# Why is a shallow bump on an EUV mask blank invisible at best focus?

## Question

A Mo/Si multilayer mask blank is imaged in reflection at a wavelength $\lambda = 13.5$ nm. The projection optics have an image-side numerical aperture $\mathrm{NA} = 0.33$ and a reduction $M = 4$. The pupil is circular, clear and free of aberrations apart from defocus. The source is a thin uniform ring centred on the axis, with a radius of $\sigma = 0.4$ times the pupil radius.

The blank carries a model bump of Gaussian profile, with an assumed peak height $h_0 = 0.2$ nm and an assumed full width at half maximum $D = 60$ nm, both measured on the mask. The light is to be treated as a scalar monochromatic wave and the defocus as paraxial. The blank is modelled as a thin mirror: the bump lifts the multilayer rigidly, shifts the reflected phase as it would at normal incidence, and leaves the modulus of the reflection coefficient unchanged. Intensities are normalised to the image of the flat blank, and the contrast $C$ is the intensity at the centre of the bump's image minus 1.

**(a)** Derive the image spectrum to first order in the phase of the object, and show that it vanishes at best focus.

**(b)** Find the contrast that remains at best focus, and the total amount of light missing from the image.

**(c)** Find the contrast at defocus values $z = \pm 40$ nm and $z = \pm 80$ nm on the wafer side. What changes for a pit of the same shape?

**(d)** At what defocus does the contrast reach $\pm 2\,\%$? Is the sign of the contrast near focus the same for a ring with $\sigma = 0.8$?

My difficulty starts with (a). A pure phase object reflects the same intensity everywhere, so optics that collected all the light would show nothing in focus. But this pupil cuts off part of the spectrum, and under off-axis illumination it cuts the two sides unequally. Why does that not leave a term linear in the height of the bump?

## Answer

A single off-axis source point does produce the linear term that you expect. At best focus the diametrically opposite point produces the same term with the opposite sign, so the sum is of second order in the height. Defocus breaks this cancellation.

### 1. Conventions, object and pupil

Take the time dependence $e^{-i\omega t}$, so that a wave gains a phase of $2\pi/\lambda$ per unit path. The position $\mathbf x$, with $r=|\mathbf x|$, is measured at wafer scale: mask lengths are divided by $M$, and the inversion of the image is absorbed in the choice of axes. Spectra are defined by

$$\hat t(\mathbf f)=\int t(\mathbf x)\,e^{-2\pi i\,\mathbf f\cdot\mathbf x}\,d^2x .$$

The reflection coefficient of the flat multilayer is a constant factor that the normalisation removes, so no optical constant of Mo or Si enters the model. Light reflected at a height $h$ travels a path shorter by $2h$. The object is therefore

$$t(\mathbf x)=e^{i\varphi(\mathbf x)},\qquad \varphi=-\frac{4\pi h}{\lambda}=-\varphi_0\,e^{-r^2/2a^2}. \tag{1}$$

The peak phase and the wafer-scale width are

$$\varphi_0=\frac{4\pi h_0}{\lambda}=\frac{4\pi\times 0.2\ \text{nm}}{13.5\ \text{nm}}=0.186\ \text{rad},$$

$$a=\frac{D}{M\sqrt{8\ln 2}}=\frac{60\ \text{nm}}{4\sqrt{8\ln 2}}=6.37\ \text{nm}.$$

The pupil passes spatial frequencies $\mathbf u$ up to $f_c=\mathrm{NA}/\lambda=0.0244\ \text{nm}^{-1}$. Let $z>0$ mean that the image plane lies beyond best focus, away from the optics. Over this distance a plane wave of transverse frequency $\mathbf u$ gains the phase $2\pi z\sqrt{\lambda^{-2}-u^2}$, whose paraxial form is $2\pi z/\lambda-\pi\lambda z u^2$. Dropping the constant gives the pupil function

$$P(\mathbf u)=\begin{cases}e^{-i\zeta\rho^2}, & \rho\le 1,\\ 0, & \rho>1,\end{cases}\qquad \rho=\frac{|\mathbf u|}{f_c},\qquad \zeta=\frac{\pi\,\mathrm{NA}^2}{\lambda}\,z. \tag{2}$$

Here $\zeta$ is the defocus phase at the pupil edge, and $\zeta/z=0.0253\ \text{nm}^{-1}$.

### 2. Part (a): the image to first order

A source point $\mathbf s$ illuminates the mask with the plane wave $e^{2\pi i\,\mathbf s\cdot\mathbf x}$, which moves the object frequency $\mathbf f$ to the pupil position $\mathbf s+\mathbf f$. Apart from a factor of modulus 1, the image field is

$$E_{\mathbf s}(\mathbf x)=\int P(\mathbf s+\mathbf f)\,\hat t(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf x}\,d^2f. \tag{3}$$

Different source points are mutually incoherent, so their intensities add with a weight $S(\mathbf s)\ge 0$, normalised to $\int S\,d^2s=1$. Inserting (3) in $I=\int S\,|E_{\mathbf s}|^2\,d^2s$ gives Hopkins' formula,

$$I(\mathbf x)=\iint \mathrm{TCC}(\mathbf f_1,\mathbf f_2)\,\hat t(\mathbf f_1)\,\hat t^*(\mathbf f_2)\,e^{2\pi i(\mathbf f_1-\mathbf f_2)\cdot\mathbf x}\,d^2f_1\,d^2f_2, \tag{4}$$

with the transmission cross coefficient

$$\mathrm{TCC}(\mathbf f_1,\mathbf f_2)=\int S(\mathbf s)\,P(\mathbf s+\mathbf f_1)\,P^*(\mathbf s+\mathbf f_2)\,d^2s. \tag{5}$$

By this definition, exchanging the two arguments conjugates the TCC. The flat blank has the intensity $\mathrm{TCC}(0,0)$, which equals 1 because the ring lies inside the clear pupil.

To first order in the phase, $\hat t=\delta(\mathbf f)+i\hat\varphi(\mathbf f)$. The terms of (4) that are linear in $\hat\varphi$ describe interference between the specular wave and the scattered wave:

$$I^{(1)}(\mathbf x)=i\int \mathrm{TCC}(\mathbf f,0)\,\hat\varphi(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf x}\,d^2f-i\int \mathrm{TCC}(0,\mathbf f)\,\hat\varphi^*(\mathbf f)\,e^{-2\pi i\,\mathbf f\cdot\mathbf x}\,d^2f .$$

Replace $\mathbf f$ by $-\mathbf f$ in the second integral. Since $\varphi$ is real, $\hat\varphi^*(-\mathbf f)=\hat\varphi(\mathbf f)$, and the spectrum of the linear image is

$$\hat I^{(1)}(\mathbf f)=i\left[\mathrm{TCC}(\mathbf f,0)-\mathrm{TCC}^*(-\mathbf f,0)\right]\hat\varphi(\mathbf f). \tag{6}$$

No symmetry has been used so far. Now let the source be symmetric, $S(-\mathbf s)=S(\mathbf s)$, and the pupil even, $P(-\mathbf u)=P(\mathbf u)$. The substitution $\mathbf s\to-\mathbf s$ in (5) then gives $\mathrm{TCC}(-\mathbf f,0)=\mathrm{TCC}(\mathbf f,0)$. The bracket in (6) becomes $2i$ times an imaginary part, and

$$\boxed{\hat I^{(1)}(\mathbf f)=-2\,\mathrm{Im}\!\left[\mathrm{TCC}(\mathbf f,0)\right]\hat\varphi(\mathbf f).} \tag{7}$$

The ring is symmetric and the pupil (2) is even, so (7) applies. At $z=0$ the pupil is also real, which makes the integrand of (5) real. **The linear image then vanishes at every frequency, whatever the shape of the bump.**

For frequencies $f\le(1-\sigma)f_c$ the effect of defocus has a closed form, because $\mathbf s+\mathbf f$ stays inside the pupil for the whole ring. If $\vartheta$ is the angle between $\mathbf s$ and $\mathbf f$, the product of pupil functions in (5) has the phase $-\pi\lambda z\,(f^2+2\sigma f_c f\cos\vartheta)$. Its average over $\vartheta$ gives a Bessel function $J_0$:

$$\hat I^{(1)}(\mathbf f)=2\sin(\pi\lambda z f^2)\,J_0(2\pi\lambda z\,\sigma f_c f)\,\hat\varphi(\mathbf f).$$

This is odd in $z$ and passes through zero at best focus.

### 3. Why the pupil edge leaves no linear term

Take a single Fourier component, $\varphi=\varepsilon\cos\chi$ with $\chi=2\pi\,\mathbf f\cdot\mathbf x$, at best focus. To first order it scatters two waves, each of amplitude $i\varepsilon/2$. If both pass the pupil, the field is $1+i\varepsilon\cos\chi$, and the intensity has no linear term. If neither passes, the field is 1.

The case in your question is a source point for which $\mathbf s+\mathbf f$ passes and $\mathbf s-\mathbf f$ is blocked. For the opposite point $-\mathbf s$ the two waves exchange roles, so

$$|E_{\mathbf s}|^2=\left|1+\tfrac{i\varepsilon}{2}e^{i\chi}\right|^2=1-\varepsilon\sin\chi+O(\varepsilon^2),$$

$$|E_{-\mathbf s}|^2=\left|1+\tfrac{i\varepsilon}{2}e^{-i\chi}\right|^2=1+\varepsilon\sin\chi+O(\varepsilon^2).$$

Each point forms a fringe that is linear in $\varepsilon$, and the two fringes cancel when the points are equally bright. The symmetry of the source is thus a necessary premise of the argument: with unequal weights, a linear fringe survives at best focus.

The pairing extends to all orders. Reversing the sign of $\varphi$ turns $t$ into $t^*$, whose spectrum is $\hat t^*(-\mathbf f)$. Put this into (3) and substitute $\mathbf f\to-\mathbf f$. The result is the complex conjugate of the field that $t$ produces from the source point $-\mathbf s$ through the pupil $P^*(-\mathbf u)$. For a symmetric source it follows that

$$I\left[-\varphi;\,P(\mathbf u)\right]=I\left[\varphi;\,P^*(-\mathbf u)\right]. \tag{8}$$

If $P^*(-\mathbf u)=P(\mathbf u)$, the image is even in $\varphi$, and all odd orders vanish. A real even pupil meets this condition. So does a pupil of even modulus with a purely odd phase, such as coma. For a symmetric source and an even pupil modulus, a first-order signal therefore requires a non-constant even part of the pupil phase: defocus or another even aberration.

### 4. The intensity at the centre of the bump

Parts (b) to (d) need terms beyond the first order. The exponential series of (1) is a sum of Gaussians,

$$t=1+\sum_{n\ge1}\frac{(-i\varphi_0)^n}{n!}\,e^{-nr^2/2a^2},$$

and the $n$th Gaussian has the spectrum $(2\pi a^2/n)\,e^{-2\pi^2a^2f^2/n}$. Its width relative to the pupil is set by the pure number

$$b=2\pi^2a^2f_c^2=2\pi^2\left(6.37\ \text{nm}\times 0.0244\ \text{nm}^{-1}\right)^2=0.479.$$

Evaluate (3) at $\mathbf x=0$, with $\mathbf u=\mathbf s+\mathbf f$ as the variable of integration. If $\theta$ is the angle between $\mathbf u$ and $\mathbf s$, then

$$f^2=f_c^2\,(\rho^2+\sigma^2-2\rho\sigma\cos\theta),\qquad d^2f=f_c^2\,\rho\,d\rho\,d\theta .$$

The angular integral is $\int_0^{2\pi}e^{y\cos\theta}\,d\theta=2\pi\,\mathrm I_0(y)$, where $\mathrm I_0$ is the modified Bessel function. It leaves the radial weight

$$w_n(\rho)=\frac{2b}{n}\,\rho\;e^{-b(\rho^2+\sigma^2)/n}\;\mathrm I_0\!\left(\frac{2b\rho\sigma}{n}\right). \tag{9}$$

Take the phase $e^{-i\zeta\sigma^2}$ of the specular wave out of the field as a common factor, and define

$$A_n(\zeta)=\int_0^1 w_n\cos\!\left[\zeta(\rho^2-\sigma^2)\right]d\rho,\qquad B_n(\zeta)=\int_0^1 w_n\sin\!\left[\zeta(\rho^2-\sigma^2)\right]d\rho. \tag{10}$$

These integrals do not depend on the direction of $\mathbf s$. Every point of the ring therefore gives the same intensity at the centre, and

$$1+C=\left|\,1+\sum_{n\ge1}\frac{(-i\varphi_0)^n}{n!}\,(A_n-iB_n)\right|^2. \tag{11}$$

Through second order, the real part of the expression between the bars is $1-\varphi_0B_1-\tfrac12\varphi_0^2A_2$, and its imaginary part is $-\varphi_0A_1+\tfrac12\varphi_0^2B_2$. Squaring and adding gives

$$\boxed{C=-2\varphi_0B_1+\varphi_0^2\left(A_1^2+B_1^2-A_2\right)+O(\varphi_0^3).} \tag{12}$$

The first term is $I^{(1)}(0)$, the integral of (7) over all frequencies.

To check (12), I also sum (11) through $n=4$, with the following error bound. The weight $w_n$ is non-negative, and its integral from 0 to $\infty$ is the central value of the $n$th Gaussian, which is 1. Hence $|A_n-iB_n|\le1$, and the omitted terms change the field by at most $\varphi_0^5e^{\varphi_0}/5!$. The full and the truncated field both have a modulus of at most $e^{\varphi_0}$. The error in $C$ is therefore at most $2\varphi_0^5e^{2\varphi_0}/5!$, which is 5.4 × 10⁻⁶.

### 5. Part (b): what remains at best focus

At $\zeta=0$ every $B_n$ vanishes. The first-order scattered field at the centre is then $-i\varphi_0A_1$, a quarter of a cycle out of phase with the specular wave. Numerical integration of (10) gives $A_1=0.3583$ and $A_2=0.2057$, so the second-order contrast is

$$C_0=\varphi_0^2\,(A_1^2-A_2)=0.0347\times(−0.0774)=−0.268\,\%.$$

The series (11) gives $-0.268\,\%$. The centre is dark, and its contrast scales as $h_0^2$ in leading order.

For the missing light, write $t=1+\tau$ and integrate (4) over the image plane, which sets $\mathbf f_1=\mathbf f_2$:

$$\int(I-1)\,d^2x=2\,\mathrm{Re}\,\hat\tau(0)+\int \mathrm{TCC}(\mathbf f,\mathbf f)\,|\hat\tau|^2\,d^2f .$$

The condition $|t|=1$ means $2\,\mathrm{Re}\,\tau=-|\tau|^2$. By Parseval's theorem the first term is then $-\int|\hat\tau|^2\,d^2f$, and the loss is

$$L=\int(1-I)\,d^2x=\int\left[1-\mathrm{TCC}(\mathbf f,\mathbf f)\right]|\hat\tau|^2\,d^2f. \tag{13}$$

This is the light scattered outside the pupil. It does not depend on focus, because $\mathrm{TCC}(\mathbf f,\mathbf f)$ contains the pupil through $|P|^2$.

In leading order $\hat\tau=i\hat\varphi$, and $\int|\hat\varphi|^2\,d^2f=\pi a^2\varphi_0^2$. The function $|\hat\varphi|^2$ is a Gaussian with twice the exponent of $\hat\varphi$, so the fraction of it that passes the pupil is $A_{1/2}(0)=0.562$, obtained from (9) and (10) with $n=1/2$. Thus

$$L=\pi a^2\varphi_0^2\left[1-A_{1/2}(0)\right]=4.42\ \text{nm}^2\times 0.438=1.94\ \text{nm}^2 .$$

The image lacks as much light as the flat blank delivers to this area of the wafer. Since (13) has no term linear in $\varphi_0$, the first-order signal at any defocus redistributes light without changing the total.

### 6. Part (c): through focus

At $z=+40$ nm the defocus phase is

$$\zeta=0.0253\ \text{nm}^{-1}\times 40\ \text{nm}=1.01.$$

The integrals (10) are $A_1=0.327$, $B_1=0.104$ and $A_2=0.187$. The linear term of (12) is

$$-2\varphi_0B_1=-2\times 0.186\times 0.104=−3.86\,\%,$$

and the quadratic term is $-0.239\,\%$. Because $A_n$ is even in $\zeta$ and $B_n$ is odd, reversing the defocus reverses the linear term and leaves the quadratic term unchanged. The same steps at the other planes give this table.

| $z$ (nm) | $\zeta$ | Linear term (%) | Quadratic term (%) | $C$ from (11) (%) |
|---|---|---|---|---|
| $-80$ | $-2.03$ | $6.40$ | $-0.16$ | $6.23$ |
| $-40$ | $-1.01$ | $3.86$ | $-0.24$ | $3.61$ |
| $0$ | $0$ | $0$ | $-0.27$ | $-0.27$ |
| $+40$ | $1.01$ | $-3.86$ | $-0.24$ | $-4.09$ |
| $+80$ | $2.03$ | $-6.40$ | $-0.16$ | $-6.55$ |

In these five planes, the largest difference between the sum of the two terms and the last column is 0.015 percentage points. The bump is bright in the two planes before focus and dark in the two planes beyond it. At $z=+40$ nm its contrast is 15 times that at best focus.

A pit of the same shape has the phase $-\varphi$. For the pupil (2), $P^*(-\mathbf u)$ is the pupil at the opposite defocus, so (8) gives

$$C_{\text{pit}}(z)=C_{\text{bump}}(-z)$$

to all orders in the height. The pit's contrasts are those of the table read from bottom to top. At best focus the bump and the pit have identical images, while a defocused plane of the table distinguishes them by the sign of the contrast.

### 7. Part (d): the defocus needed

For small $\zeta$, expanding the sine in (10) gives $B_1=m\zeta+O(\zeta^3)$, with

$$m=\int_0^1 w_1(\rho)\,(\rho^2-\sigma^2)\,d\rho=0.109. \tag{14}$$

The quadratic term of (12) is even in $\zeta$ and adds no slope. Dropping terms of order $\varphi_0\zeta^3$, $\varphi_0^2\zeta^2$ and $\varphi_0^3$ leaves the straight line

$$C(z)\approx C_0+\kappa z,\qquad \kappa=-2\varphi_0\,m\,\frac{\pi\,\mathrm{NA}^2}{\lambda}. \tag{15}$$

Its slope is

$$\kappa=-2\times 0.186\times 0.109\times 0.0253\ \text{nm}^{-1}=−0.103\ \%\ \text{per nm}.$$

Solving (15) for $z=(C-C_0)/\kappa$ gives

- $C=-2\,\%$ at $z\approx 17$ nm,
- $C=+2\,\%$ at $z\approx -22$ nm.

At the unrounded positions of these two planes, the series (11) gives $-1.97\,\%$ and $1.96\,\%$. The two distances differ because the negative offset $C_0$ adds to the dark signal and subtracts from the bright one. The same offset moves the zero of the central contrast from best focus to $z\approx-C_0/\kappa=-2.6$ nm.

The sign of $\kappa$ depends on the source. In (14), light scattered to pupil radii outside the ring contributes positively and light scattered inside it negatively, because defocus shifts their phases in opposite directions relative to the specular wave. For $\sigma=0.8$ the inner part dominates, with $m=-0.0503$ and $\kappa=+0.0475\,\%$ per nm. With this ring the linear term is positive just beyond focus, opposite to its sign for $\sigma=0.4$. The offset is again negative, $C_0=-0.334\,\%$, so by (15) the centre is dark at best focus and turns bright beyond $z\approx-C_0/\kappa=7.0$ nm. Since $m$ is continuous in $\sigma$, there is a ring radius between the two at which the first-order slope at the centre vanishes.

The figure compares the straight line (15) and the linear term of (12) with the five tabulated values of the series (11), for the same bump and $\sigma=0.4$. The line is adequate out to the thresholds of $\pm 2\,\%$ but overestimates the magnitude of the contrast at larger defocus, whereas the linear term follows the series throughout, lying above it by the small quadratic offset. The line (15) for $\sigma=0.8$, likewise an approximation for small defocus, has a weaker slope of the opposite sign.

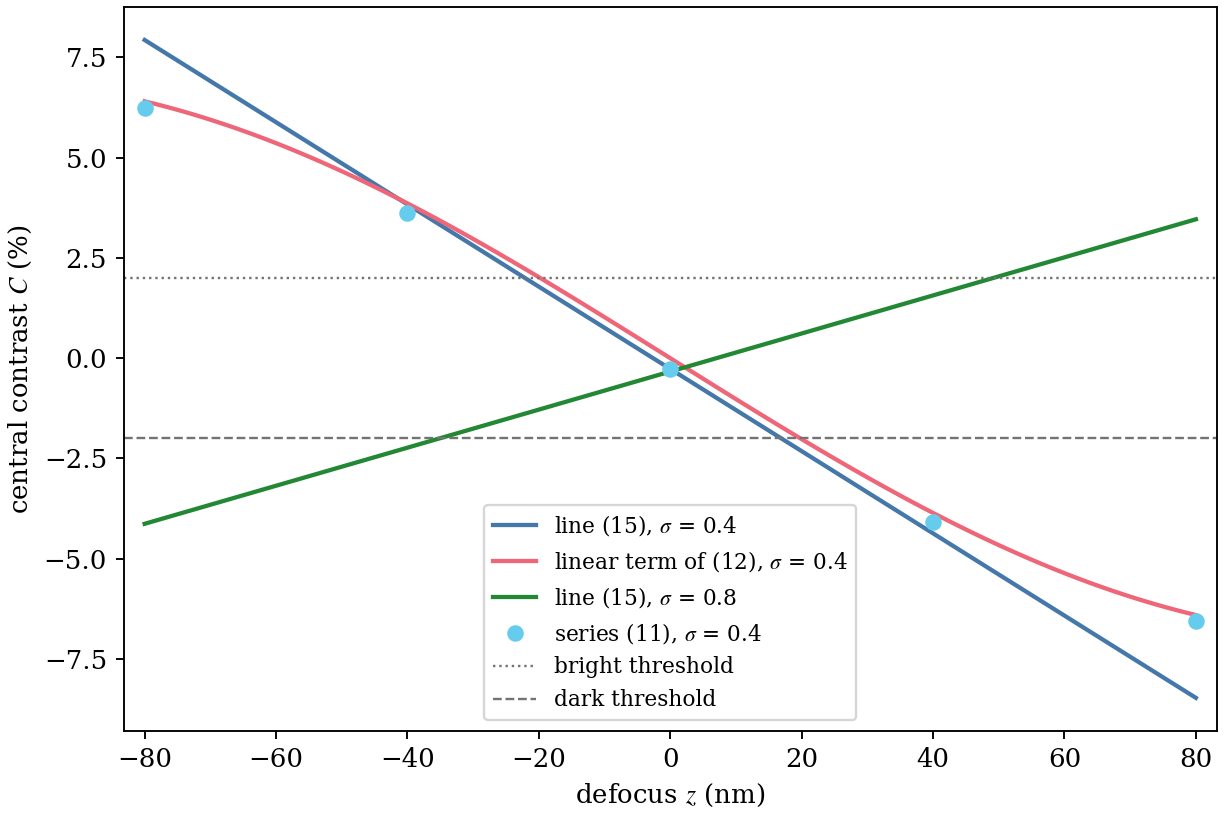

### 8. Range of validity

Equation (7) rests on scalar imaging with mutually incoherent source points, a thin pure phase object that is the same for every direction of illumination, first order in $\varphi$, a symmetric source and an even pupil. The linear image vanishes if, in addition, the pupil is real up to a constant phase. Equations (9) to (12), (14) and (15) also use the thin ring, the clear circular pupil with paraxial defocus, and the Gaussian profile. The numerical contrasts are those of this model bump, with its assumed height and width.